Steady platinum growth from a partly filled, partly emptied oxygen reservoir

1. Result and conventions

A platinum film grows by alternating pulses of oxidant and MeCpPtMe₃, (methylcyclopentadienyl)trimethylplatinum. The model has one reservoir: oxygen held at the film surface, which the precursor consumes when it deposits platinum. A cycle consists of an oxidant pulse, a purge, a precursor pulse and a second purge, in this order. The following quantities describe it.

X is the storage capacity, in oxygen atoms per unit area.
a is the fraction of the vacant capacity that one oxidant pulse fills.
b is the fraction of the stored oxygen that one precursor pulse removes.
ν is the number of stored oxygen atoms removed per platinum atom deposited.
G is the steady growth, in platinum atoms per unit area and cycle.

An undersaturated MeCpPtMe₃ dose is one with b < 1: some stored oxygen survives the precursor pulse and is still there when the next oxidant pulse begins. The fractions satisfy 0 < a ≤ 1 and 0 < b ≤ 1. The result has two parts.

Steady growth:
G = abX / [ν(a + b − ab)]

Decay factor of a deviation from the steady state, per cycle:
q = (1 − a)(1 − b)

The two parts are linked by the identity

1 − q = 1 − (1 − a − b + ab) = a + b − ab,

so the steady growth can also be written G = abX/[ν(1 − q)]. Since a and b are positive and at most 1, q lies in the range 0 ≤ q < 1.

Four premises are common to everything below. The values of X, a, b and ν are the same in every cycle. The purges leave the stored oxygen unchanged. Platinum is deposited in the precursor pulse, in proportion to the stored oxygen removed. Ligand remnants are burned in the oxidant pulse by oxygen from the gas; this oxygen is not counted in ν, and a describes the net filling at the end of that pulse.

2. First derivation: the oxygen balance

This route follows the total amount of stored oxygen from pulse to pulse.

Let Sₙ be the oxygen stored per unit area at the end of cycle n, and let S₀ be the amount present before the first cycle. Let Pₙ be the amount stored after the oxidant pulse of cycle n, just before the precursor arrives.

Step 1: filling. At the start of cycle n the vacant capacity is X − Sₙ₋₁. The oxidant pulse fills the fraction a of it:

Pₙ = Sₙ₋₁ + a(X − Sₙ₋₁) = aX + (1 − a)Sₙ₋₁.

Step 2: emptying. The precursor pulse removes bPₙ and leaves

Sₙ = (1 − b)Pₙ.

The platinum deposited in this cycle is the oxygen removed divided by ν:

Gₙ = bPₙ/ν.

Step 3: one cycle to the next. Writing the filling step for cycle n + 1 and inserting Sₙ gives

Pₙ₊₁ = aX + (1 − a)(1 − b)Pₙ = aX + qPₙ.

Step 4: the steady state. A steady filling P* reproduces itself, so P* = aX + qP*. Because q < 1, this equation has one solution:

P* = aX/(1 − q) = aX/(a + b − ab).

The steady growth is therefore

G = bP*/ν = abX/[ν(a + b − ab)].

Step 5: the approach. Subtracting P* = aX + qP* from the equation of step 3 removes the constant term:

Pₙ₊₁ − P* = q(Pₙ − P*).

Growth is proportional to filling, with the constant factor b/ν, so its deviation obeys the same rule:

Gₙ₊₁ − G = q(Gₙ − G), and hence Gₙ = G + (G₁ − G)qⁿ⁻¹.

Here q⁰ = 1, also when q = 0. Since 0 ≤ q < 1, the deviation tends to zero from any starting amount S₀ between 0 and X. It keeps its sign while it shrinks, so growth approaches G from one side.

Step 6: closing the balance. In the steady state the oxygen left after the precursor pulse is S* = (1 − b)P*. The oxidant pulse then supplies

a(X − S*) = aX[(a + b − ab) − a(1 − b)]/(a + b − ab) = abX/(a + b − ab).

This equals bP*, the amount removed by the precursor. Supply and removal balance in each cycle, although neither pulse has to complete its half of the exchange.

3. Second derivation: the waiting times of one storage place

This route divides the capacity into X places per unit area, each holding one oxygen atom or none. It follows the history of a single place and uses no equation for the total stored amount.

An empty place is filled by an oxidant pulse with probability a. A filled place is emptied by a precursor pulse with probability b. These probabilities do not depend on how long the place has been empty or filled. When platinum covers the old surface, each old place is replaced by one new place in the same state, so the history continues.

Step 1: the interval between two removals. Suppose that a place has just been emptied by a precursor pulse. Let T be the number of cycles until it is next emptied. The interval has two parts.

The place is filled by the i-th following oxidant pulse, i = 1, 2, 3, …, with probability a(1 − a)ⁱ⁻¹. The mean of i is 1/a.

Once filled, it survives j precursor pulses, j = 0, 1, 2, …, and is emptied by the next one, with probability b(1 − b)ʲ. The mean of j is (1 − b)/b = 1/b − 1.

The count j starts at zero because the precursor pulse that follows the filling belongs to the same cycle. Thus T = i + j, with the mean

⟨T⟩ = 1/a + 1/b − 1.

Step 2: the steady growth. Successive intervals are independent and have the same distribution with a finite mean. By the law of large numbers, a place gives up 1/⟨T⟩ oxygen atoms per cycle in the long run. With X places per unit area and ν oxygen atoms per platinum atom,

G = X/(ν⟨T⟩) = X/[ν(1/a + 1/b − 1)].

Multiplying numerator and denominator by ab gives

G = abX/[ν(a + b − ab)].

Step 3: the removal probability in each cycle. A long-run average does not show how the steady state is reached. For this, collect the probabilities of T in a generating function, in which the coefficient of zⁿ is the probability that T = n. Since i and j are independent, the function is the product of two geometric series:

F(z) = {az/[1 − (1 − a)z]} · {b/[1 − (1 − b)z]}.

Let uₙ be the probability that a place, empty before cycle 1, is emptied in cycle n. That removal may be the first, the second or any later one, so the generating function of uₙ is

U = F + F² + F³ + … = F/(1 − F).

Inserting F gives

U(z) = abz/{[1 − (1 − a)z][1 − (1 − b)z] − abz}.

In the denominator the coefficient of z is −(2 − a − b + ab) = −(1 + q), and that of z² is (1 − a)(1 − b) = q. The denominator factorises:

1 − (1 + q)z + qz² = (1 − z)(1 − qz).

Partial fractions then give

U(z) = [ab/(1 − q)] · [1/(1 − z) − 1/(1 − qz)],

and the coefficient of zⁿ is

uₙ = [ab/(1 − q)](1 − qⁿ).

The factor 1 − z produces the steady part and the factor 1 − qz produces the decaying part.

Step 4: a place that starts filled. Let vₙ be the probability that a place, filled before cycle 1, is emptied in cycle n. Its first removal has the generating function

H(z) = bz/[1 − (1 − b)z].

After that removal the place is empty and continues as in step 3. The generating function of vₙ is therefore H(1 + U) = H/(1 − F), or

V(z) = bz[1 − (1 − a)z]/[(1 − z)(1 − qz)].

Its coefficients are

vₙ = ab/(1 − q) + [b²(1 − a)/(1 − q)]qⁿ⁻¹.

As a check, n = 1 gives b(a + b − ab)/(1 − q) = b, the probability that the first precursor pulse empties a filled place.

Step 5: any starting amount. If the fraction s of the places is filled at the start, the mean growth in cycle n is

Gₙ = (X/ν)[(1 − s)uₙ + svₙ].

Both probabilities have the same steady part ab/(1 − q), and both deviations are multiplied by q from one cycle to the next. The growth therefore tends to G with the decay factor q for every s. This completes the second derivation.

4. What each route assumes

The oxygen balance assumes that each pulse moves a fixed fraction of a total: a of all vacant capacity, b of all stored oxygen. It does not ask which atoms move. Stored oxygen may change places between pulses, provided that its total amount and the two fractions stay the same.

The waiting-time route assumes more about single places. Each has the same a and b, its chances have no memory, and its oxygen stays in place until the precursor removes it. Growth is then the mean over places. Different places need not react independently of each other, because the mean of a sum is the sum of the means. One precursor molecule may therefore take oxygen from several neighbouring places at once.

Three cases show what these premises exclude.

Unequal places. Let group 1 have the values X₁, a₁, b₁ and group 2 the values X₂, a₂, b₂, with the same ν and no exchange of oxygen. The waiting-time argument holds within each group, and the steady growths add:

G = (1/ν)[X₁/(1/a₁ + 1/b₁ − 1) + X₂/(1/a₂ + 1/b₂ − 1)].

The deviation is now a sum of two terms with the factors q₁ and q₂. If these differ and both terms are present, no single decay factor describes the approach.

Filling that needs two vacancies. Let the vacant capacity v fall during the oxidant pulse as dv/dt = −κv², with constant κ. From the initial value v₀ it reaches v₀/(1 + κv₀t) after time t. The filled fraction is κv₀t/(1 + κv₀t), which depends on v₀. Then a changes from cycle to cycle during the approach, and the constant-a premise fails.

A fixed supply of precursor. Let each pulse deliver a fixed number M of molecules per unit area, each of which deposits one platinum atom. Growth is then M in each cycle, and the removed fraction νM/Pₙ depends on the filling. Undersaturation of this kind is not described by a constant b.

A constant b does follow from a first-order law. If the precursor pressure at the surface is constant during the pulse and the stored oxygen P is consumed as dP/dt = −kP, then a pulse of length t removes the fraction

b = 1 − exp(−kt),

whatever the initial filling. In the same way, filling at a rate k′ times the vacant capacity for a time t′ gives a = 1 − exp(−k′t′). The decay factor becomes q = exp(−kt − k′t′): both exposures help to erase the memory of the starting state.

5. Worked example: an undersaturated dose after a saturated one

Take a model film with assumed values X = 10 oxygen atoms per nm², ν = 4, a = 0.6 and b = 0.3. The results belong to this model. Before cycle 1 a saturated precursor pulse has removed all stored oxygen, so S₀ = 0.

The decay factor is q = 0.280, and the mean interval between two removals from one place is 4 cycles. The steady growth is

G = 0.625 platinum atoms per nm² and cycle.

Applying the filling and emptying steps in turn gives the following amounts per nm².

Cycle 1: stored before the precursor pulse 6, platinum deposited 0.450
Cycle 2: stored before the precursor pulse 7.68, platinum deposited 0.576
Cycle 3: stored before the precursor pulse 8.15, platinum deposited 0.611
Cycle 4: stored before the precursor pulse 8.28, platinum deposited 0.621

The growth rises although the pulses are identical. Each precursor pulse leaves some oxygen behind, and the next oxidant pulse adds to it. For an empty start the second derivation gives Gₙ = G(1 − qⁿ), which reproduces this list. The relative shortfall qⁿ first drops below 1 % in cycle 4.

The total deposited in N cycles follows from the geometric series:

G₁ + … + G_N = G[N − q(1 − q^N)/(1 − q)].

For large N the total approaches a straight line of slope G that lags behind GN by Gq/(1 − q). In the example the lag equals the steady growth of 0.389 cycles. The slope of this line gives G, whereas the total divided by N is smaller than G.

6. What a longer precursor pulse gains

Differentiating ln G with respect to ln b and ln a gives the relative sensitivities

∂ln G/∂ln b = a/(a + b − ab) and ∂ln G/∂ln a = b/(a + b − ab).

The first is P*/X, the steady filling before the precursor pulse. In the example the sensitivities are 0.833 for b and 0.417 for a. For equal small relative changes, growth responds more strongly to the smaller of the two fractions.

Now double the length of the precursor pulse under the first-order law. The surviving fraction 1 − b is squared, so the new removed fraction is

b′ = 1 − (1 − b)² = b(2 − b) = 0.510.

The first longer pulse still meets the old filling P*. Growth in that cycle is multiplied by b′/b = 1.70. The reservoir then settles at a lower filling, and the steady growth is 1.52 times its old value. The first reading after the change therefore overstates the lasting gain. The excess decays with the new factor (1 − a)(1 − b′) = 0.196.

The same comparison applies to two positions in a trench with equal a, X and ν, if no oxygen moves between them. Let the removed fractions be b₁ < b₂. Then

G₁/G₂ = (b₁/b₂) · (a + b₂ − ab₂)/(a + b₁ − ab₁).

For a < 1 the last factor exceeds 1, because a + b − ab = a + (1 − a)b increases with b. The steady growth is thus more even than the removed fractions. For a = 1 the factor is 1 and this levelling disappears.

The plot below shows the steady growth G against the removed fraction b for three values of a, with X = 10 oxygen atoms per nm² and ν = 4 held fixed. For a = 1 growth is proportional to b. For smaller a the curve rises less and flattens towards b = 1, so that two positions with different removed fractions grow more evenly.

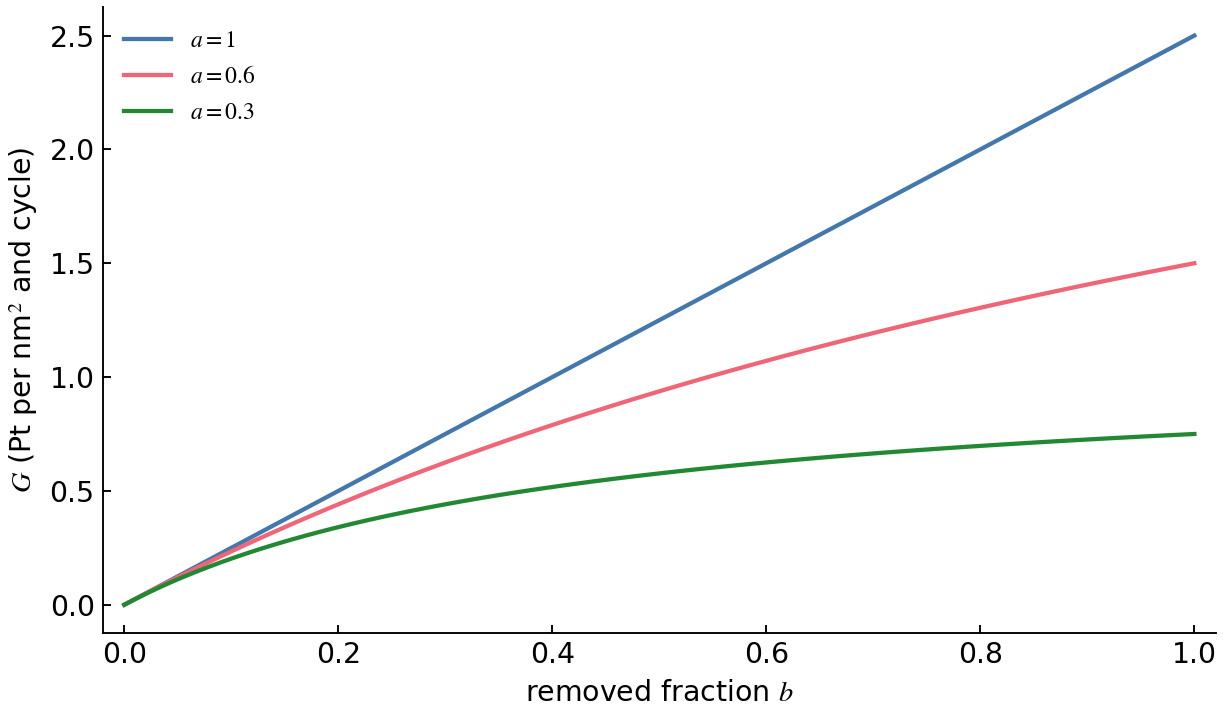

7. Exercise: finding a and b from three growth readings

A film is first grown with saturated precursor pulses, b = 1, until growth is steady at 1.6 platinum atoms per nm² and cycle. The precursor dose is then reduced. The first cycle with the reduced dose deposits 0.4 atoms per nm², and growth later settles at 0.5 atoms per nm² and cycle. The readings are made up. The oxidant pulse, X and ν stay the same. Find b for the reduced dose, a, and the ratio X/ν.

Solution. With b = 1 the steady growth is aX/ν, and each cycle ends with an empty reservoir. The first reduced dose therefore meets the filling aX and deposits abX/ν. The ratio of these two readings is the removed fraction:

b = 0.4/1.6 = 0.250.

For an empty start G₁ = G(1 − q), so the first and the settled reading of the reduced dose give

q = 1 − 0.4/0.5 = 0.200.

From q = (1 − a)(1 − b), with b < 1,

a = 1 − q/(1 − b) = 0.733.

The saturated reading then gives X/ν = 1.6/a = 2.18 platinum atoms per nm². Inserting these values into abX/[ν(a + b − ab)] returns the settled reading of 0.5 atoms per nm² and cycle. The readings fix X/ν but not X and ν separately, because the growth formula contains them as this ratio.